# The moving ensemble, Galilean covariance and the normal density

## 1. Premises and the statistical weight

Consider identical spinless bosons of mass $m$ in a cube of side $L$ and volume $V=L^3$, with periodic boundary conditions and no external potential. In a state with $N$ particles, the energy and total momentum operators are

$$
H=\sum_{i=1}^{N}\frac{\mathbf p_i^2}{2m}+\sum_{i<j}U(\mathbf r_i-\mathbf r_j),
\qquad
\mathbf P=\sum_{i=1}^{N}\mathbf p_i .
$$

The pair potential $U$ is periodic, even and independent of velocity. This form of $H$ is what we mean by a Galilean-invariant fluid. We write $\beta=1/k_BT$ and $h=2\pi\hbar$, and angle brackets denote ensemble averages.

Shifting all particles by the same distance leaves $H$ unchanged, so $\mathbf P$ is conserved. The particle number is conserved too, and $H$, $\mathbf P$ and $N$ commute with one another. We define equilibrium as the state of largest entropy at given averages of these three quantities. Each constraint brings a Lagrange multiplier: the temperature for the energy, the chemical potential $\mu$ for the number, and a vector $\mathbf v$ with the dimension of velocity for the momentum. The resulting **moving ensemble** has the density operator

$$
D=e^{\beta(\Omega-K)},\qquad
K=H-\mathbf v\cdot\mathbf P-\mu N,\qquad
\Omega=-k_BT\ln\operatorname{Tr}e^{-\beta K}.
\tag{1}
$$

The trace sums over all states and all particle numbers, and we assume that it converges. The normalising quantity $\Omega$ is the grand potential.

To confirm that $D$ has the largest entropy, take another density operator $D'$ with the same three averages. Klein's inequality, $\operatorname{Tr}D'(\ln D'-\ln D)\ge0$, bounds its entropy:

$$
S'=-k_B\operatorname{Tr}D'\ln D'\le-k_B\operatorname{Tr}D'\ln D=\frac{\langle K\rangle-\Omega}{T}=S .
$$

Differentiating the trace in (1) brings down a factor $\beta N$ or $\beta\mathbf P$, so

$$
\langle N\rangle=-\frac{\partial\Omega}{\partial\mu},\qquad
\langle\mathbf P\rangle=-\frac{\partial\Omega}{\partial\mathbf v}.
\tag{2}
$$

## 2. Galilean covariance

A boost gives every particle the same additional velocity $\mathbf u$. It multiplies the wave function by the phase factor

$$
B(\mathbf u)=\exp\Big(\frac{im}{\hbar}\,\mathbf u\cdot\sum_i\mathbf r_i\Big).
$$

The boosted wave function is periodic if each component of $\mathbf u$ is an integer multiple of $h/mL$. We call these velocities the *grid*. For $\mathbf u$ on the grid, $B$ is a unitary operator on the states of the box.

With $\mathbf p_i=-i\hbar\nabla_i$, the product rule gives $B^\dagger\mathbf p_iB=\mathbf p_i+m\mathbf u$. Positions are unchanged, and so is the interaction. Expanding the square in the kinetic energy yields

$$
B^\dagger HB=H+\mathbf u\cdot\mathbf P+\tfrac12Nmu^2,\qquad
B^\dagger\mathbf PB=\mathbf P+Nm\mathbf u .
\tag{3}
$$

Substitute these into $K$ and collect the terms in $\mathbf P$ and $N$:

$$
B^\dagger KB=H-(\mathbf v-\mathbf u)\cdot\mathbf P-\big(\mu+m\,\mathbf u\cdot\mathbf v-\tfrac12mu^2\big)N .
$$

This has the form of $K$ again, with new multipliers. A unitary transformation preserves a trace, so

$$
\Omega(T,\mu,\mathbf v)=\Omega\big(T,\ \mu+m\,\mathbf u\cdot\mathbf v-\tfrac12mu^2,\ \mathbf v-\mathbf u\big).
$$

This is the Galilean covariance of the ensemble. For $\mathbf v$ on the grid we may choose $\mathbf u=\mathbf v$, which removes the momentum term. With $\Omega_0$ the grand potential at $\mathbf v=0$,

$$
\boxed{\ \Omega(T,\mu,\mathbf v)=\Omega_0\big(T,\ \mu+\tfrac12mv^2\big)\ }
\tag{4}
$$

The moving fluid is therefore the resting fluid at the chemical potential $\mu+\tfrac12mv^2$, boosted by $\mathbf v$. In the resting fluid the mean momentum vanishes, because spatial inversion preserves $H$ and $N$ and reverses $\mathbf P$. The second relation in (3) then gives

$$
\boxed{\ \langle\mathbf P\rangle=\langle N\rangle\,m\mathbf v\ }
\tag{5}
$$

The multiplier $\mathbf v$ is thus the flow velocity, and the whole mass moves with it.

To reach velocities between grid points, assume that $\Omega_0/V$ tends to a continuously differentiable function of $\mu$ as $L\to\infty$. The second derivative of $\Omega$ along any line in $(\mu,\mathbf v)$ space is $-\beta$ times a variance, so $\Omega/V$ is concave. Concave functions that converge to a smooth limit on ever finer grids also converge between the grid points, together with their first derivatives. Since the spacing $h/mL$ tends to zero, (4) and (5), taken per unit volume, hold off the grid in this limit. Applying (2) to (4) reproduces (5) by the chain rule.

## 3. The ensemble applied to the excitations

Now let the fluid contain a condensate: a macroscopic number of particles in one plane-wave state, of velocity $\mathbf v_s$ on the grid. We add three premises.

1. The number $N$ and the velocity $\mathbf v_s$ are held fixed. The trace is restricted to states with these values, so $\mu N$ is a constant and drops out of the probabilities.
2. In the rest frame of the condensate, the states are those of independent bosonic modes, the *excitations*. Each momentum $\mathbf p\ne0$ of the box labels one mode, with occupation $\nu_{\mathbf p}=0,1,2,\dots$
3. The energy $\varepsilon(p)$ of one excitation is continuous, isotropic and independent of temperature and of the occupations.

In that frame the energy is $E_0+\sum\varepsilon\,\nu_{\mathbf p}$, with $E_0$ the ground-state energy, and the momentum is $\mathbf P_{\rm ex}=\sum\mathbf p\,\nu_{\mathbf p}$. Equation (3) with $\mathbf u=\mathbf v_s$ gives the laboratory values

$$
E=E_0+\sum_{\mathbf p}\varepsilon\,\nu_{\mathbf p}+\mathbf v_s\cdot\mathbf P_{\rm ex}+\tfrac12Nmv_s^2,
\qquad
\mathbf P=Nm\mathbf v_s+\mathbf P_{\rm ex}.
$$

Define the relative velocity $\mathbf w=\mathbf v-\mathbf v_s$. Using $\tfrac12v_s^2-\mathbf v\cdot\mathbf v_s=\tfrac12(w^2-v^2)$, the combination in the weight becomes

$$
E-\mathbf v\cdot\mathbf P=E_0+\tfrac12Nm\,(w^2-v^2)+\sum_{\mathbf p}(\varepsilon-\mathbf w\cdot\mathbf p)\,\nu_{\mathbf p}.
\tag{6}
$$

The weight is a product over modes, and each mode contributes a geometric series:

$$
\sum_{\nu=0}^{\infty}e^{-\beta(\varepsilon-\mathbf w\cdot\mathbf p)\nu}
=\frac{1}{1-e^{-\beta(\varepsilon-\mathbf w\cdot\mathbf p)}} .
$$

The series converges if and only if $\varepsilon-\mathbf w\cdot\mathbf p>0$. At given $p$, this difference is smallest when $\mathbf p$ points along $\mathbf w$, where it equals $\varepsilon-wp$. Every mode therefore has a convergent series when

$$
\boxed{\ w<v_L\equiv\inf_{p>0}\frac{\varepsilon(p)}{p}\ }
\tag{7}
$$

Here the infimum is the greatest lower bound, and $v_L$ is the Landau velocity. For $w>v_L$ the difference is negative in a region of momentum space. A sufficiently large box has modes in that region, so the restricted ensemble cannot be normalised. From here on we assume $v_L>0$ and $w<v_L$.

Take the logarithm of the product and replace the sum over modes by $V\int d^3p/h^3$. The free energy of the excitations per unit volume is

$$
\phi(\mathbf w)=k_BT\int\frac{d^3p}{h^3}\,\ln\!\big[1-e^{-\beta(\varepsilon-\mathbf w\cdot\mathbf p)}\big].
\tag{8}
$$

As in (2), a derivative gives their momentum density:

$$
\mathbf j_{\rm ex}=-\frac{\partial\phi}{\partial\mathbf w}
=\int\frac{d^3p}{h^3}\,\mathbf p\,f(\varepsilon-\mathbf w\cdot\mathbf p),
\qquad
f(\varepsilon)=\frac{1}{e^{\beta\varepsilon}-1}.
\tag{9}
$$

The Bose function $f$, evaluated at the shifted energy, is the mean occupation of a mode.

## 4. The normal density

The **normal density** $\rho_n$ is defined by $\mathbf j_{\rm ex}=\rho_n\mathbf w$ to first order in $\mathbf w$. To find it, expand the occupation in (9):

$$
f(\varepsilon-\mathbf w\cdot\mathbf p)=f(\varepsilon)-(\mathbf w\cdot\mathbf p)\,\frac{df}{d\varepsilon}+\dots
$$

Differentiation under the integral is allowed because $\varepsilon-\mathbf w\cdot\mathbf p\ge(v_L-w)p$. This keeps $p^2|df/d\varepsilon|$ bounded at small $p$ and makes it decay exponentially at large $p$.

The first term contributes nothing, since $\mathbf p$ and $-\mathbf p$ cancel. In the second, the average of $\mathbf p\,(\mathbf w\cdot\mathbf p)$ over directions is $p^2\mathbf w/3$. Hence

$$
\boxed{\ \rho_n=-\frac13\int\frac{d^3p}{h^3}\,p^2\,\frac{df}{d\varepsilon}\ }
\tag{10}
$$

It is positive because $f$ decreases with energy. With the mass density $\rho=Nm/V$ and the superfluid density $\rho_s=\rho-\rho_n$, the total momentum density is, to first order in $\mathbf w$,

$$
\mathbf j=\rho\,\mathbf v_s+\rho_n(\mathbf v-\mathbf v_s)=\rho_s\mathbf v_s+\rho_n\mathbf v .
\tag{11}
$$

A condensate held at rest thus gives $\mathbf j=\rho_n\mathbf v$, whereas (5) gives $\mathbf j=\rho\mathbf v$. The difference comes from the constraint: a boost changes $\mathbf v_s$, so it does not preserve the restricted trace, and the proof of (4) does not apply to that trace.

The two results agree once the constraint is released. By (9), $\phi(\mathbf w)=\phi(0)-\tfrac12\rho_nw^2$ to second order. Adding the other terms of (6), the free energy per volume of the restricted ensemble is

$$
\frac{E_0}{V}+\phi(0)-\tfrac12\rho v^2+\tfrac12\rho_sw^2+\dots
$$

For $\rho_s>0$ and fixed $\mathbf v$, this has a local minimum at $\mathbf v_s=\mathbf v$. There (11) gives $\mathbf j=\rho\mathbf v$, as (5) requires.

## 5. The Bogoliubov spectrum

For the excitations we adopt the Bogoliubov model of a dilute gas. Its premises are a number density $n=N/V$, a repulsive contact interaction of strength $g=4\pi\hbar^2a_s/m$ with scattering length $a_s$, $na_s^3\ll1$, and nearly all atoms in the condensate. The Hamiltonian is kept to second order in the operators $a_{\mathbf p}^\dagger$ and $a_{\mathbf p}$, which create and remove atoms of momentum $\mathbf p\neq0$. With $t=p^2/2m$,

$$
H=\text{const}+\sum_{\mathbf p\ne0}\Big[(t+gn)\,a_{\mathbf p}^\dagger a_{\mathbf p}
+\tfrac12gn\,\big(a_{\mathbf p}^\dagger a_{-\mathbf p}^\dagger+a_{\mathbf p}a_{-\mathbf p}\big)\Big].
$$

Substitute $a_{\mathbf p}=b_{\mathbf p}\cosh\chi-b_{-\mathbf p}^\dagger\sinh\chi$, with $\chi$ a real function of $p$. The new operators obey Bose commutation rules because $\cosh^2\chi-\sinh^2\chi=1$. The terms that create or remove pairs acquire the coefficient $\tfrac12[gn\cosh2\chi-(t+gn)\sinh2\chi]$, which vanishes for $\tanh2\chi=gn/(t+gn)$. The remaining coefficient of $\nu_{\mathbf p}=b_{\mathbf p}^\dagger b_{\mathbf p}$ is

$$
\varepsilon=(t+gn)\cosh2\chi-gn\sinh2\chi=\sqrt{t\,(t+2gn)} .
$$

In terms of the sound speed $c=\sqrt{gn/m}$, this reads

$$
\varepsilon(p)=cp\,\sqrt{1+\frac{p^2}{4m^2c^2}} .
\tag{12}
$$

The same substitution gives $a_{\mathbf p}^\dagger a_{\mathbf p}-a_{-\mathbf p}^\dagger a_{-\mathbf p}=\nu_{\mathbf p}-\nu_{-\mathbf p}$, so the momentum is $\sum\mathbf p\,\nu_{\mathbf p}$. The model therefore meets premises 2 and 3. The ratio $\varepsilon/p$ increases with $p$ and tends to $c$ as $p\to0$, so $v_L=c$. For $p\ll mc$ the excitations are phonons, with $\varepsilon=cp$.

## 6. Evaluating the normal density

### Linear spectrum

Set $\varepsilon=cp$ and $x=\beta cp$ in (10), with $d^3p=4\pi p^2dp$:

$$
\rho_n^{\rm ph}=\frac{4\pi}{3h^3}\,\frac{(k_BT)^4}{c^5}\,I_4,
\qquad
I_k=\int_0^\infty\frac{x^ke^x}{(e^x-1)^2}\,dx .
$$

The expansion $e^x/(e^x-1)^2=\sum_{l\ge1}l\,e^{-lx}$ has positive terms and can be integrated term by term. It gives $I_k=k!\,\zeta(k)$ for integers $k\ge2$, where $\zeta$ is the Riemann zeta function. Thus $I_4=4\pi^4/15$ and $I_6=16\pi^6/21$. With $h=2\pi\hbar$,

$$
\boxed{\ \rho_n^{\rm ph}=\frac{2\pi^2(k_BT)^4}{45\,\hbar^3c^5}\ }
\tag{13}
$$

For this spectrum we can also evaluate (8) at finite $w$. Let $s$ be the cosine of the angle between $\mathbf p$ and $\mathbf w$, so that the shifted energy is $(c-ws)p$. The radial integral follows from $\int_0^\infty x^2\ln(1-e^{-x})\,dx=-2\zeta(4)=-\pi^4/45$, leaving

$$
\phi=-\frac{\pi^2(k_BT)^4}{180\,\hbar^3}\int_{-1}^{1}\frac{ds}{(c-ws)^3}
=-\frac{\pi^2(k_BT)^4}{90\,\hbar^3c^3}\,\frac{1}{(1-w^2/c^2)^2}.
$$

Differentiating as in (9) gives

$$
\mathbf j_{\rm ex}=\frac{\rho_n^{\rm ph}\,\mathbf w}{(1-w^2/c^2)^3}.
$$

This recovers (13) at small $w$ and diverges as $w$ approaches $c$, the bound set by (7).

### Full Bogoliubov spectrum

Define the reduced temperature $\theta=k_BT/mc^2$ and keep $x=\beta cp$. By (12), the reduced energy $y=\beta\varepsilon$ is $x\sqrt{1+\theta^2x^2/4}$. Since $-df/d\varepsilon=\beta/[4\sinh^2(y/2)]$, equation (10) becomes

$$
\rho_n=\rho_n^{\rm ph}\,R(\theta),\qquad
R(\theta)=\frac{15}{4\pi^4}\int_0^\infty\frac{x^4\,dx}{4\sinh^2(y/2)} .
\tag{14}
$$

At fixed $x$, the energy $y$ increases with $\theta$. Therefore $R$ decreases from $R(0)=1$, and (13) is an upper bound on the normal density of the model.

For small $\theta$, inversion gives $x=y-\theta^2y^3/8+\dots$, so $x^4dx=(y^4-\tfrac78\theta^2y^6+\dots)\,dy$. Integrating over $y$,

$$
R=1-\frac78\,\frac{I_6}{I_4}\,\theta^2+O(\theta^4)=1-\frac{5\pi^2}{2}\,\theta^2+O(\theta^4).
\tag{15}
$$

The phonon law (13) is thus the limit of the Bogoliubov result for $5\pi^2\theta^2/2\ll1$.

## 7. Numerical illustration: a uniform sodium-23 condensate

Take a model gas of atoms with the sodium-23 mass, 22.99 amu, at a density of 10¹⁴ cm⁻³ and with an assumed scattering length of 3 nm. The results below belong to this model.

The diluteness parameter $na_s^3$ is 2.7 × 10⁻⁶, and the mass density is 3.82 × 10⁻⁶ kg/m³. The energy scale $mc^2=gn$ corresponds to a temperature of 79.5 nK. The sound speed, which is also the Landau velocity, is 5.36 mm/s. Equation (13) and numerical integration of (14) give:

| $T$ (nK) | $\theta$ | $\rho_n^{\rm ph}/\rho$ | $R(\theta)$ | $\rho_n/\rho$ |
|---|---|---|---|---|
| 2 | 0.0251 | 1.28 × 10⁻⁸ | 0.985 | 1.26 × 10⁻⁸ |
| 10 | 0.126 | 8.02 × 10⁻⁶ | 0.759 | 6.09 × 10⁻⁶ |
| 50 | 0.629 | 0.00501 | 0.173 | 8.68 × 10⁻⁴ |

At 2 nK the expansion (15) gives $R$ = 0.9844, against 0.9849 from the integral. At 50 nK the phonon law exceeds the Bogoliubov result by a factor of 5.8.

The Bogoliubov result (14) follows the $T^4$ line of the phonon law (13) at low temperature and falls ever further below it as the gas warms. The figure shows both as the normal fraction $\rho_n/\rho$ against $T$ on logarithmic axes, at fixed $n$ = 10¹⁴ cm⁻³ and $a_s$ = 3 nm. The vertical line marks $5\pi^2\theta^2/2=1$, the scale on which the phonon law fails; it lies at 16 nK, well below $mc^2/k_B$ = 79.5 nK.

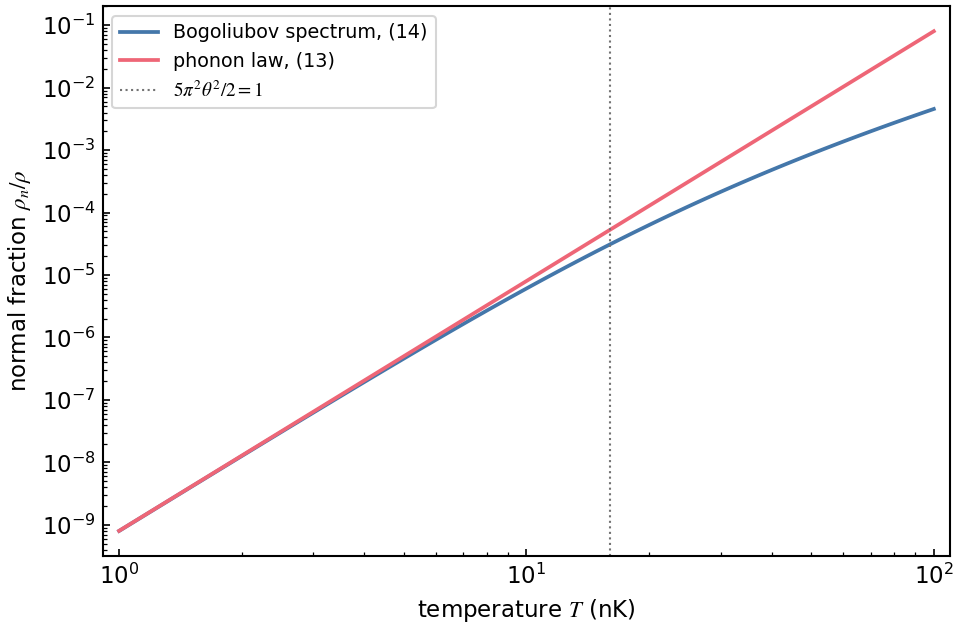

Finally, set the ensemble velocity $v$ to 0.5 mm/s at 10 nK. This is 0.093 times $c$, so (7) is satisfied with the condensate at rest. In the unrestricted ensemble, (5) makes the mean velocity of the mass, $j/\rho$, equal to the full 0.5 mm/s. With the condensate held at rest, the excitations carry all the momentum, and (11) gives, to first order in $v$, a mean velocity $j/\rho=(\rho_n/\rho)\,v$ of 3.04 nm/s.